# Fe-30Ni under hydrostatic pressure: does the Patel–Cohen work raise or lower $M_s$?

## Question

A polycrystalline model alloy, Fe-30Ni with 30 mass percent nickel, is austenitic at high temperature and forms martensite plates on cooling. It is cooled in a pressure cell under a static hydrostatic pressure $p$. I want the martensite start temperature $M_s$ under this pressure from the Patel–Cohen mechanical driving force.

| Quantity | Value | Status |
|---|---|---|
| nickel mass fraction $w$ | 30 % | given |
| atomic masses $m_\mathrm{Fe}$, $m_\mathrm{Ni}$ | 55.845 amu, 58.693 amu | given |
| density $\rho$ of unstressed austenite | 8100 kg/m³ | assumed |
| molar entropy difference $S_A-S_M$ | 6 J/(mol K) | assumed |
| shear $\gamma_0$ of the shape strain | 0.20 | assumed |
| dilatation $\varepsilon_0$ normal to the habit plane | 0.04 | assumed |
| start temperature without load $M_s^0$ | 240 K | assumed |
| hydrostatic pressure $p$ | 500 MPa | given |
| uniaxial stress magnitude $\lvert\sigma\rvert$, for comparison | 100 MPa | given |
| bath temperature $T_b$ in part 4 | 225 K | given |

The subscripts $A$ and $M$ stand for austenite and martensite.

For uniaxial compression, the most favourably oriented plate receives the work
$$U=\tfrac12|\sigma|\left(\sqrt{\gamma_0^2+\varepsilon_0^2}-\varepsilon_0\right)$$
per unit volume. Setting $|\sigma|=p$ in this expression gives a *rise* of $M_s$ by 47.8 K. Yet the transformation expands the alloy, so pressure should oppose it.

1. What is $M_s$ under the pressure $p$, and what is the slope $dM_s/dp$?
2. How does $M_s$ shift under uniaxial tension and under uniaxial compression of magnitude $|\sigma|$, and why does the compression formula fail for pressure?
3. With $p$ held on, what additional axial stress brings $M_s$ back to $M_s^0$?
4. The alloy is cooled under $p$ to $T_b$ and the pressure is then released slowly at constant temperature. At what pressure does martensite start?

## Answer

Pressure lowers $M_s$. The compression formula describes a stress with a shear component on the habit plane, and hydrostatic pressure has none. The derivation below treats both loadings with one expression for the work.

### Conventions and premises

Tensile stress is positive, so hydrostatic pressure is the stress tensor $\boldsymbol\sigma=-p\,\mathbf I$ with $p>0$. Energies, entropies and work are counted per unit volume of unstressed austenite. A convenient unit is J/cm³, because 1 MPa = 1 J/cm³.

The premises are:

- The applied stress is uniform and stays constant while a plate forms.
- Strains enter to first order, and both phases have the same elastic constants.
- The transformation strain and the entropy difference do not depend on temperature or stress.
- A plate starts when the total driving force reaches a critical value $D_c$, which is the same with and without load. It covers the plate's own elastic energy, its interface energy and friction.
- The grains are randomly oriented and numerous enough that some plate has the most favourable orientation. $M_s$ is the temperature at which the first plate starts.

### Step 1: the entropy difference per volume

One gram of alloy contains $w$ grams of nickel and $1-w$ grams of iron. Dividing the total mass by the number of atoms gives the mean atomic mass
$$\bar m=\left(\frac{w}{m_\mathrm{Ni}}+\frac{1-w}{m_\mathrm{Fe}}\right)^{-1}=56.7\ \mathrm{amu}.$$

The molar volume of the austenite follows from the density:
$$V_m=\frac{N_A\bar m}{\rho}=7.00\ \mathrm{cm^3/mol}.$$

Let $\Delta s=s_M-s_A$. It is negative here, since the austenite has the higher entropy. Its magnitude is
$$|\Delta s|=\frac{S_A-S_M}{V_m}=\frac{6\ \mathrm{J/(mol\,K)}}{7.00\ \mathrm{cm^3/mol}}=0.858\ \mathrm{J/(cm^3\,K)}.$$

### Step 2: the work done by an arbitrary stress

Let $\mathbf n$ be the unit normal of the habit plane and $\mathbf d$ the unit vector in that plane along the shear. The shape deformation leaves the habit plane undistorted and displaces material in proportion to its distance from the plane:
$$\mathbf F=\mathbf I+(\gamma_0\mathbf d+\varepsilon_0\mathbf n)\otimes\mathbf n .$$

Its determinant is $1+\varepsilon_0$, so $\varepsilon_0$ is also the relative volume change. The symmetric part of $\mathbf F-\mathbf I$ is the transformation strain $\boldsymbol\varepsilon$. In the basis $(\mathbf d,\mathbf n)$ its components are
$$\boldsymbol\varepsilon=\begin{pmatrix}0&\gamma_0/2\\ \gamma_0/2&\varepsilon_0\end{pmatrix},$$
and all components along the third direction $\mathbf b=\mathbf n\times\mathbf d$ vanish.

At constant stress the loads do the work
$$U=\sum_{ij}\sigma_{ij}\varepsilon_{ij}=\tau\gamma_0+\sigma_n\varepsilon_0,\tag{1}$$
where $\tau=\mathbf n\cdot\boldsymbol\sigma\mathbf d$ is the shear stress resolved on the habit plane along $\mathbf d$, and $\sigma_n=\mathbf n\cdot\boldsymbol\sigma\mathbf n$ is the normal stress on that plane.

### Step 3: from work to start temperature

Without load, the chemical driving force is $g_A-g_M$, the difference of the Gibbs energies per volume. Since $\partial g/\partial T=-s$ at fixed stress,
$$\frac{d(g_A-g_M)}{dT}=-(s_A-s_M)=-|\Delta s| .$$

This driving force equals $D_c$ at $M_s^0$. With constant $\Delta s$ it is therefore
$$g_A-g_M=D_c-|\Delta s|\,(T-M_s^0).$$

Under load, the work $U$ adds to it. The start condition at $T=M_s$ reads
$$D_c-|\Delta s|\,(M_s-M_s^0)+U=D_c,$$
and hence
$$M_s=M_s^0+\frac{U}{|\Delta s|}.\tag{2}$$

Positive work raises $M_s$, and negative work lowers it. The value of $D_c$ cancels.

### Part 1: hydrostatic pressure

For $\boldsymbol\sigma=-p\mathbf I$ the resolved shear stress is $\tau=-p\,\mathbf n\cdot\mathbf d=0$, because $\mathbf d$ lies in the habit plane. The normal stress is $\sigma_n=-p$. Equation (1) gives
$$U_p=-p\,\varepsilon_0=-(500\ \mathrm{MPa})(0.04)=−20.0\ \mathrm{J/cm^3}.$$

Per mole this is $U_pV_m=-140$ J/mol. The orientation of the plate does not appear, so every variant in every grain receives the same work.

From equation (2),
$$M_s-M_s^0=-\frac{p\,\varepsilon_0}{|\Delta s|}=\frac{−20.0\ \mathrm{J/cm^3}}{0.858\ \mathrm{J/(cm^3\,K)}}=−23.3\ \mathrm K .$$

The start temperature under pressure is
$$M_s(p)=216.7\ \mathrm K,$$
and the slope is
$$\frac{dM_s}{dp}=-\frac{\varepsilon_0}{|\Delta s|}=−46.6\ \mathrm{K/GPa}.$$

The Clapeyron equation gives the same slope for the temperature $T_0$ at which the two phases have equal Gibbs energy under pressure. Per unit volume of austenite, the volume change is $\varepsilon_0$ and the entropy change is $\Delta s$, so $dT_0/dp=\varepsilon_0/\Delta s=-\varepsilon_0/|\Delta s|$. Pressure thus shifts $T_0$ and $M_s$ together and leaves the undercooling $T_0-M_s$ unchanged.

### Part 2: uniaxial stress

Let the stress $\sigma$ act along the unit vector $\mathbf a$, so that $\boldsymbol\sigma=\sigma\,\mathbf a\otimes\mathbf a$. The angle between $\mathbf a$ and $\mathbf n$ is $\theta$, with $0\le\theta\le90°$. The projection of $\mathbf a$ on the habit plane makes the angle $\chi$ with $\mathbf d$:
$$\mathbf a=\cos\theta\,\mathbf n+\sin\theta\,(\cos\chi\,\mathbf d+\sin\chi\,\mathbf b).$$

The resolved stresses are
$$\tau=\sigma\sin\theta\cos\theta\cos\chi=\tfrac12\sigma\sin2\theta\cos\chi,\qquad \sigma_n=\sigma\cos^2\theta=\tfrac12\sigma(1+\cos2\theta).$$

For given $\theta$, the work is greatest when the shear follows the resolved shear stress. This means $\cos\chi=+1$ in tension and $\cos\chi=-1$ in compression. The shear term is then positive for both signs of the load, while the dilatation term keeps the sign of the load:
$$U(\theta)=\tfrac12|\sigma|\left[\gamma_0\sin2\theta\pm\varepsilon_0(1+\cos2\theta)\right],\tag{3}$$
with the upper sign for tension and the lower for compression.

To maximise over $\theta$, set $R=\sqrt{\gamma_0^2+\varepsilon_0^2}$ and define $\theta^*$ by $\sin2\theta^*=\gamma_0/R$ and $\cos2\theta^*=\pm\varepsilon_0/R$. Then
$$\gamma_0\sin2\theta\pm\varepsilon_0\cos2\theta=R\cos(2\theta-2\theta^*),$$
which has its maximum $R$ at $\theta=\theta^*$. Therefore
$$\tan2\theta^*=\pm\frac{\gamma_0}{\varepsilon_0},\qquad U_{\max}=\tfrac12|\sigma|\,(R\pm\varepsilon_0).\tag{4}$$

In compression the tangent is negative and $2\theta^*$ lies between 90° and 180°. With $R=0.204$ and $|\sigma|=100$ MPa the results are:

| | Tension | Compression |
|---|---|---|
| $\theta^*$ | 39.3° | 50.7° |
| $\tau$ along $\mathbf d$ | 49.0 MPa | 49.0 MPa |
| $\sigma_n$ | 59.8 MPa | −40.2 MPa |
| shear work $\tau\gamma_0$ | 9.81 J/cm³ | 9.81 J/cm³ |
| dilatation work $\sigma_n\varepsilon_0$ | 2.39 J/cm³ | −1.61 J/cm³ |
| $U_{\max}$ | 12.2 J/cm³ | 8.20 J/cm³ |
| shift $U_{\max}/\lvert\Delta s\rvert$ | 14.2 K | 9.56 K |

Both uniaxial loads raise $M_s$. In compression the shear work outweighs the negative dilatation work.

**Why the compression formula fails for pressure.** Hydrostatic pressure is the sum of three equal compressions along perpendicular axes. All three act on the *same* plate, so their contributions must be added for one plate before any orientation is selected. The calculation that led to a rise counts one compression and omits the other two.

The principal strains show this directly. The eigenvalue equation of $\boldsymbol\varepsilon$ in the $(\mathbf d,\mathbf n)$ plane is
$$\lambda^2-\varepsilon_0\lambda-\tfrac14\gamma_0^2=0,\qquad \lambda_\pm=\tfrac12(\varepsilon_0\pm R),$$
and the third principal strain, along $\mathbf b$, is zero. The optimal tension axis is the direction of greatest extension $\lambda_+$. The optimal compression axis is the direction of contraction $\lambda_-$. A compression of magnitude $p$ along a principal axis does the work $-p\lambda$. For $p=500$ MPa the three contributions are:

| Compression along | Principal strain | Work | Contribution to the shift |
|---|---|---|---|
| contraction axis | −0.0820 | 41.0 J/cm³ | 47.8 K |
| $\mathbf b$ | 0 | 0 | 0 |
| extension axis | 0.122 | −61.0 J/cm³ | −71.1 K |
| **sum** | 0.0400 | −20.0 J/cm³ | −23.3 K |

The first row is the rise quoted in the question. The third row outweighs it, and the sum is the result of part 1, because $\lambda_++\lambda_-=\varepsilon_0$.

### Part 3: axial stress that cancels the effect of pressure

Let an axial stress $s$ be added to the pressure:
$$\boldsymbol\sigma=-p\,\mathbf I+s\,\mathbf a\otimes\mathbf a .$$

The work in equation (1) is linear in the stress, so the two contributions add. The pressure term is the same for all plates and does not change which plate is the most favourable. Equations (2) and (4) give
$$M_s=M_s^0+\frac{-p\,\varepsilon_0+\tfrac12|s|(R\pm\varepsilon_0)}{|\Delta s|}.\tag{5}$$

Setting $M_s=M_s^0$ yields
$$|s|=\frac{2p\,\varepsilon_0}{R\pm\varepsilon_0}.$$

- **Added tension:** $|s|=164$ MPa. The total axial stress is then $-p+|s|=-336$ MPa.
- **Added compression:** $|s|=244$ MPa. The total axial stress is then $-p-|s|=-744$ MPa.

In the first case the axial stress is still compressive. This holds for any $\gamma_0>0$ and $\varepsilon_0>0$: then $R>\varepsilon_0$, so $2\varepsilon_0/(R+\varepsilon_0)<1$ and $|s|<p$. A stress state with three compressive principal stresses can therefore leave $M_s$ at its unloaded value, provided that the principal stresses differ enough.

Axial stress $s$, counted positive in tension, is varied in the figure without pressure and at $p=500$ MPa, with $\gamma_0=0.20$, $\varepsilon_0=0.04$ and $|\Delta s|=0.858$ J/(cm³ K) held fixed. The pressure moves the whole curve down by 23.3 K, while an axial stress of either sign raises $M_s$, tension more steeply than compression. The lower curve therefore regains $M_s^0$ at two points, at 164 MPa of added tension and at 244 MPa of added compression.

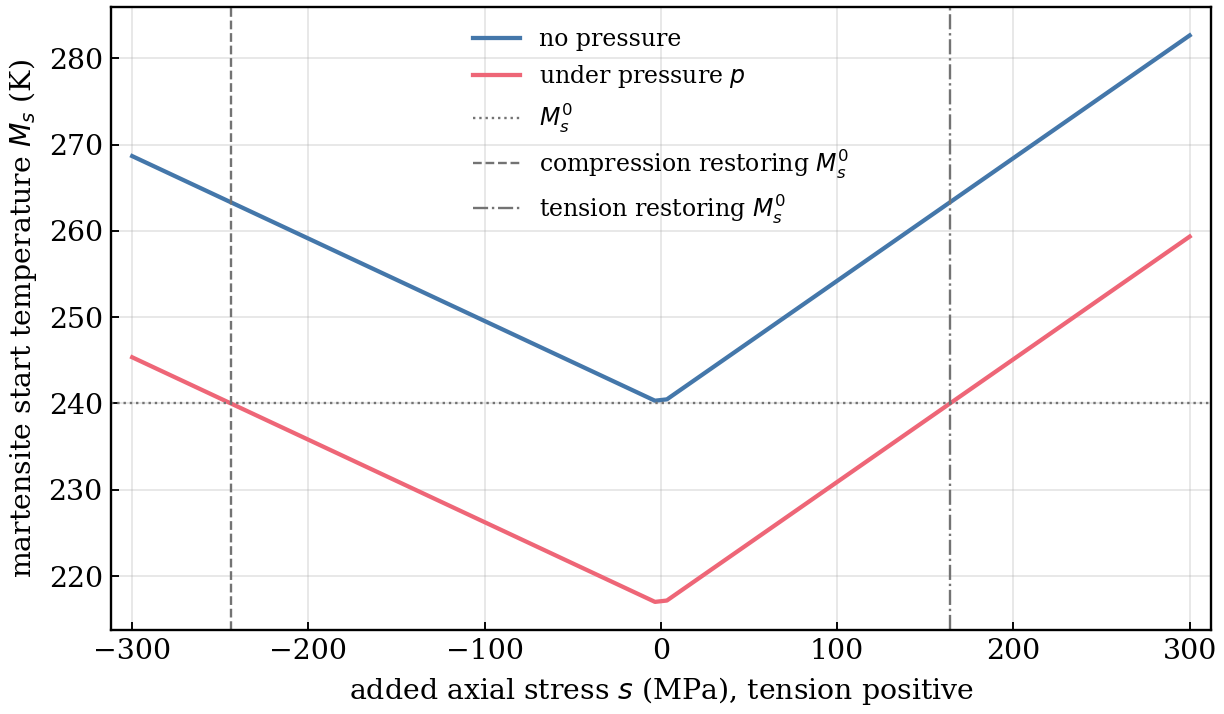

### Part 4: releasing the pressure at constant temperature

The bath temperature $T_b=225$ K lies above $M_s(p)=216.7$ K, so the alloy reaches it under full pressure without forming martensite. It lies below $M_s^0=240$ K, so martensite must start before the pressure reaches zero.

At the starting pressure $p_s$ the start temperature equals the bath temperature:
$$T_b=M_s^0-\frac{p_s\,\varepsilon_0}{|\Delta s|}.$$

Solving for $p_s$,
$$p_s=\frac{|\Delta s|\,(M_s^0-T_b)}{\varepsilon_0}=\frac{(0.858\ \mathrm{J/(cm^3\,K)})(15.0\ \mathrm K)}{0.04}=322\ \mathrm{MPa}.$$

Above $p_s$ the total driving force is below $D_c$ and the alloy stays austenitic. When the falling pressure reaches $p_s$, the first plates start.

### Results for the model alloy

1. At $p=500$ MPa, $M_s$ falls by 23.3 K to 216.7 K. The slope is −46.6 K/GPa.
2. At $|\sigma|=100$ MPa, tension raises $M_s$ by 14.2 K and compression raises it by 9.56 K. Pressure lowers it because it exerts no shear stress on the habit plane and does negative work on the dilatation.
3. An added axial tension of 164 MPa or an added axial compression of 244 MPa restores $M_s^0$ under the full pressure.
4. On slow release at 225 K, martensite starts at 322 MPa.